# The exponential trial function for a hydrogenic atom

One nonrelativistic electron moves in the field of a fixed point charge $Z>0$. Problems 1 to 6 use Hartree atomic units, with the potential energy zero at infinity. The Hamiltonian and the trial function are

$$H=-\tfrac12\nabla^2-\frac Zr,\qquad \Psi=e^{-ar},\qquad a>0 .$$

Angle brackets denote averages over the normalized density $w=\Psi^2/\int\Psi^2\,d^3r$. The local energy, the variational energy and the variance are defined by

$$E_L=\frac{H\Psi}{\Psi},\qquad E_V=\langle E_L\rangle,\qquad \sigma^2=\langle E_L^2\rangle-E_V^2 .$$

Since $\Psi^2E_L=\Psi H\Psi$, the average $E_V$ is the expectation value of $H$ in the trial state.

## Problem 1. What is being sampled?

Find the probability density of the radius, its moments, and a way to draw independent radii from it.

**Solution.** The integral $\int_0^\infty r^k e^{-2ar}\,dr=k!/(2a)^{k+1}$, valid for integers $k\ge0$, gives $\int\Psi^2\,d^3r=\pi/a^3$. Including the shell area $4\pi r^2$, the radial density is

$$p(r)=4a^3r^2e^{-2ar}.$$

For integers $n\ge-2$ its moments are $\langle r^n\rangle=(n+2)!/[2(2a)^n]$. In particular,

$$\langle r\rangle=\frac{3}{2a},\qquad \left\langle\frac1r\right\rangle=a,\qquad \left\langle\frac1{r^2}\right\rangle=2a^2. \tag{1}$$

*On the restriction to $n\ge-2$.* Near the origin the integrand of $\langle r^n\rangle$ behaves as $r^{n+2}$. The moments with $n\le-3$ therefore diverge, which matters in Problem 6.

*On drawing the radii.* Convolving three exponential densities $2ae^{-2ar}$ gives $(2a)^3r^2e^{-2ar}/2$, which is $p(r)$. If $u_1,u_2,u_3$ are independent and uniform on $(0,1)$, then

$$r=-\frac{\ln(u_1u_2u_3)}{2a}$$

is a sum of three such exponential variables and has the required distribution. Fresh triples give independent radii.

## Problem 2. What happens at the nucleus?

Calculate $E_L$ and find the condition under which it stays bounded as $r\to0$.

**Solution.** For a spherically symmetric function and $r>0$,

$$\nabla^2\Psi=\Psi''+\frac2r\Psi'=\left(a^2-\frac{2a}{r}\right)\Psi .$$

The local kinetic energy is thus $-a^2/2+a/r$. Adding the potential energy gives

$$E_L=-\frac{a^2}{2}+\frac{a-Z}{r}. \tag{2}$$

As $r\to0$ this tends to $+\infty$ for $a>Z$ and to $-\infty$ for $a<Z$. The kinetic and potential singularities cancel at $a=Z$. Because $\Psi'(0)/\Psi(0)=-a$, this is the cusp condition $\Psi'(0)/\Psi(0)=-Z$.

*On the point left out.* The gradient of $\Psi$ is discontinuous at the origin, so a delta function in $\nabla^2\Psi$ has to be excluded. By the divergence theorem its weight would be the limiting flux of $\nabla\Psi$ through a small sphere of radius $\rho$. That flux is $-4\pi a\rho^2e^{-a\rho}$ and tends to zero with $\rho$. Equation (2) can therefore be averaged with no extra term from the origin.

## Problem 3. Where is the energy lowest?

Calculate $E_V$, minimize it, and show that the minimum is the ground-state energy.

**Solution.** Averaging (2) with $\langle1/r\rangle=a$ gives $-a^2/2+(a-Z)a$, so that

$$E_V=\frac{a^2}{2}-Za=-\frac{Z^2}{2}+\frac{(a-Z)^2}{2}. \tag{3}$$

The term $a^2/2$ is the mean kinetic energy and $-Za$ is the mean potential energy. The completed square shows that the minimum lies at $a=Z$, with the value $E_0=-Z^2/2$. There (2) reduces to the constant $E_0$, so $e^{-Zr}$ is an eigenfunction of $H$.

*On states outside the family.* A minimum with respect to $a$ leaves open whether a function of another shape lies lower. Write any real, normalizable state of finite kinetic energy as $\phi=f\,e^{-Zr}$. Integration by parts, together with $(H-E_0)e^{-Zr}=0$, gives

$$\int\phi\,(H-E_0)\,\phi\;d^3r=\frac12\int e^{-2Zr}\,|\nabla f|^2\,d^3r\ \ge\ 0 .$$

For a complex state the same argument applies to its real and imaginary parts. Hence $E_0$ is the ground-state energy.

## Problem 4. Where does the variance vanish?

Calculate $\sigma^2$ and find its stationary points.

**Solution.** Subtracting (3) from (2) leaves

$$E_L-E_V=(a-Z)\left(\frac1r-a\right).$$

By (1), the variance of $1/r$ is $2a^2-a^2=a^2$. Therefore

$$\sigma^2=a^2(a-Z)^2=2a^2\,(E_V-E_0). \tag{4}$$

For $a>0$ the single zero is at $a=Z$, where the energy has its minimum. The two coincide because

$$\sigma^2=\frac{\int\left[(H-E_V)\Psi\right]^2d^3r}{\int\Psi^2\,d^3r}$$

vanishes if and only if $\Psi$ is an eigenfunction, and the trial family contains the ground state.

*On the factor $a^2$.* The derivative

$$\frac{d\sigma^2}{da}=2a(a-Z)(2a-Z)$$

shows a local maximum at $a=Z/2$, of height $Z^4/16$. Continuous descent on $\sigma^2$ from $a>Z/2$ leads to $a=Z$. From $a<Z/2$ it leads toward $a=0$, where the mean radius diverges, $E_V$ tends to zero and the limiting function cannot be normalized. A small variance thus does not imply an energy close to $E_0$.

*On the choice of estimator.* Integration by parts turns the mean kinetic energy into $\tfrac12\langle|\nabla\Psi/\Psi|^2\rangle$, and $|\nabla\Psi/\Psi|^2=a^2$ at every $r>0$. The quantity $a^2/2-Z/r$ consequently has the same mean as $E_L$. Its variance, however, is $Z^2a^2$, which equals $Z^4$ at $a=Z$. Zero variance depends on the estimator as well as on the wave function.

## Problem 5. Can one optimize on a fixed sample?

Draw $N\ge2$ radii $r_i$, not all equal. Hold them fixed, give them equal weights, and vary $a$ in (2). Compare the sample mean and the sample variance as quantities to minimize.

**Solution.** Let $\mu$ and $s^2$ be the sample mean and sample variance of the numbers $1/r_i$, with divisor $N-1$ in the variance. Neither depends on $a$ once the radii are fixed. The corresponding quantities for the local energy are

$$\bar E=-\frac{a^2}{2}+(a-Z)\mu,\qquad s_E^2=(a-Z)^2s^2 .$$

The sample variance is an upward parabola with its minimum at $a=Z$, whichever such sample was drawn. The sample mean is a downward parabola: its stationary point $a=\mu$ is a maximum, and it has no minimum.

*On the missing term.* Freezing the points omits the dependence of the density on $a$, which is $\partial w/\partial a=-2(r-\langle r\rangle)\,w$. With it restored,

$$\frac{dE_V}{da}=\left\langle\frac{\partial E_L}{\partial a}\right\rangle-2\left(\langle rE_L\rangle-\langle r\rangle\langle E_L\rangle\right).$$

The first term is $-a+\langle1/r\rangle=0$. By (1) and (2), the second is $-2(a-Z)(1-\tfrac32)=a-Z$, in agreement with (3). The whole energy gradient comes from the change of the density.

## Problem 6. What does the error bar mean?

For $N$ independent radii drawn from $p(r)$ at a given $a\ne Z$, find the standard error of $\bar E$ and examine the tail of the distribution of $E_L$.

**Solution.** Variances of independent variables add, so the standard error is

$$\delta E=\frac{\sigma}{\sqrt N}=\frac{a\,|a-Z|}{\sqrt N}. \tag{5}$$

Since $\sigma^2$ is finite, the central limit theorem applies: $(\bar E-E_V)/\delta E$ approaches a standard normal variable as $N\to\infty$.

*On noise and bias.* The mean $\bar E$ scatters about $E_V$, and the excess $E_V-E_0$ does not depend on $N$. Their ratio is

$$\frac{\delta E}{E_V-E_0}=\frac{2a}{|a-Z|\sqrt N}.$$

The standard error falls below the excess when $N>4a^2/(a-Z)^2$. This bound diverges as $a\to Z$, because the noise is linear in $|a-Z|$ while the excess is quadratic.

*On the tail.* The event $|E_L+a^2/2|>y$ is the event $r<|a-Z|/y$. Integrating $p(r)$ over this interval gives, as $y\to\infty$,

$$\Pr\left(\left|E_L+\frac{a^2}{2}\right|>y\right)\sim\frac{4a^3|a-Z|^3}{3y^3}.$$

The fourth moment of $E_L$ contains $\langle r^{-4}\rangle$ and diverges. The sample variance $s_E^2$ is therefore an unbiased estimate of $\sigma^2$ whose own variance is infinite.

## Problem 7. A phosphorus donor in silicon

Model the donor as a fixed point charge $+e$ in a uniform dielectric, binding one electron in a single isotropic parabolic band. Take the static dielectric constant $\varepsilon$ = 11.7 (compiled value, Ioffe Institute) and an assumed effective mass $m^*$ of 0.3 electron masses. Measure energies from the conduction-band edge.

For the trial function $e^{-R/b}$, with $R$ the physical distance from the donor, find the best decay length and the binding energy. Then evaluate $E_V$, $\sigma$ and $\delta E$ for $b$ = 1.5, 2.5 and 6 nm, with $N$ = 10000 independent samples.

**Solution.** In SI units the model Hamiltonian is

$$H=-\frac{\hbar^2}{2m^*}\nabla_R^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon R}.$$

Put $R=\ell r$ and choose $\ell$ so that the energy scales $\hbar^2/(m^*\ell^2)$ and $e^2/(4\pi\varepsilon_0\varepsilon\ell)$ take a common value $E^*$:

$$\ell=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*\ell^2}.$$

The inputs give $\ell$ = 2.06 nm and $E^*$ = 59.6 meV. The operator $H/E^*$ is the Hamiltonian of Problems 1 to 6 with $Z=1$, and the trial function has $a=\ell/b$. Equations (3) to (5) become

$$E_V=E^*\left(\frac{a^2}{2}-a\right),\qquad \sigma=E^*a\,|a-1|,\qquad \delta E=\frac{\sigma}{\sqrt N}.$$

| $b$ (nm) | $a$ | $E_V$ (meV) | $\sigma$ (meV) | $\delta E$ (meV) |
|---|---|---|---|---|
| 1.5 | 1.38 | −25.6 | 30.8 | 0.31 |
| 2.06 | 1 | −29.8 | 0 | 0 |
| 2.5 | 0.826 | −28.9 | 8.59 | 0.086 |
| 6 | 0.344 | −17.0 | 13.5 | 0.13 |

*On the third row.* The energy lies 0.91 meV above the minimum. This excess is larger than the standard error and is unchanged by further sampling.

*On the first and last rows.* The last function has the smaller variance but the higher energy, so the two criteria rank these functions in opposite order. Its decay length exceeds $2\ell$ = 4.13 nm, the position of the variance maximum. Continuous descent on $\sigma^2$ from there spreads the electron out without limit, whereas descent on $E_V$ leads to $b=\ell$.

The energy $E_V$ and the standard deviation $\sigma$ are plotted against the decay length $b$ for $\varepsilon$ = 11.7 and $m^*$ = 0.3 electron masses, with points for the three given lengths. At $b=\ell$ = 2.06 nm the energy has a smooth minimum, while $\sigma$ falls to zero in a sharp corner. Beyond its local maximum of $E^*/4$ = 14.9 meV at $b=2\ell$, $\sigma$ decreases again although the energy keeps rising.

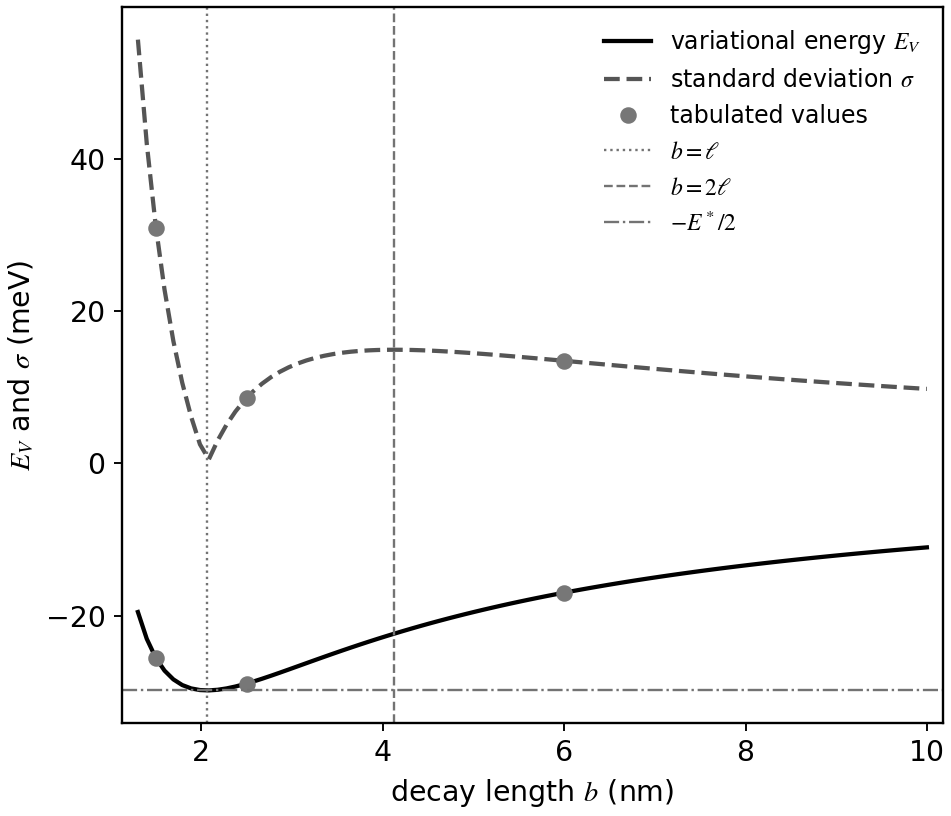

*On the second row.* At $b=\ell$ = 2.06 nm the trial function is the ground state of the model donor. Every sampled point returns the same local energy $-E^*/2$, the variance is zero, and the model's binding energy for the assumed mass is $E^*/2$ = 29.8 meV.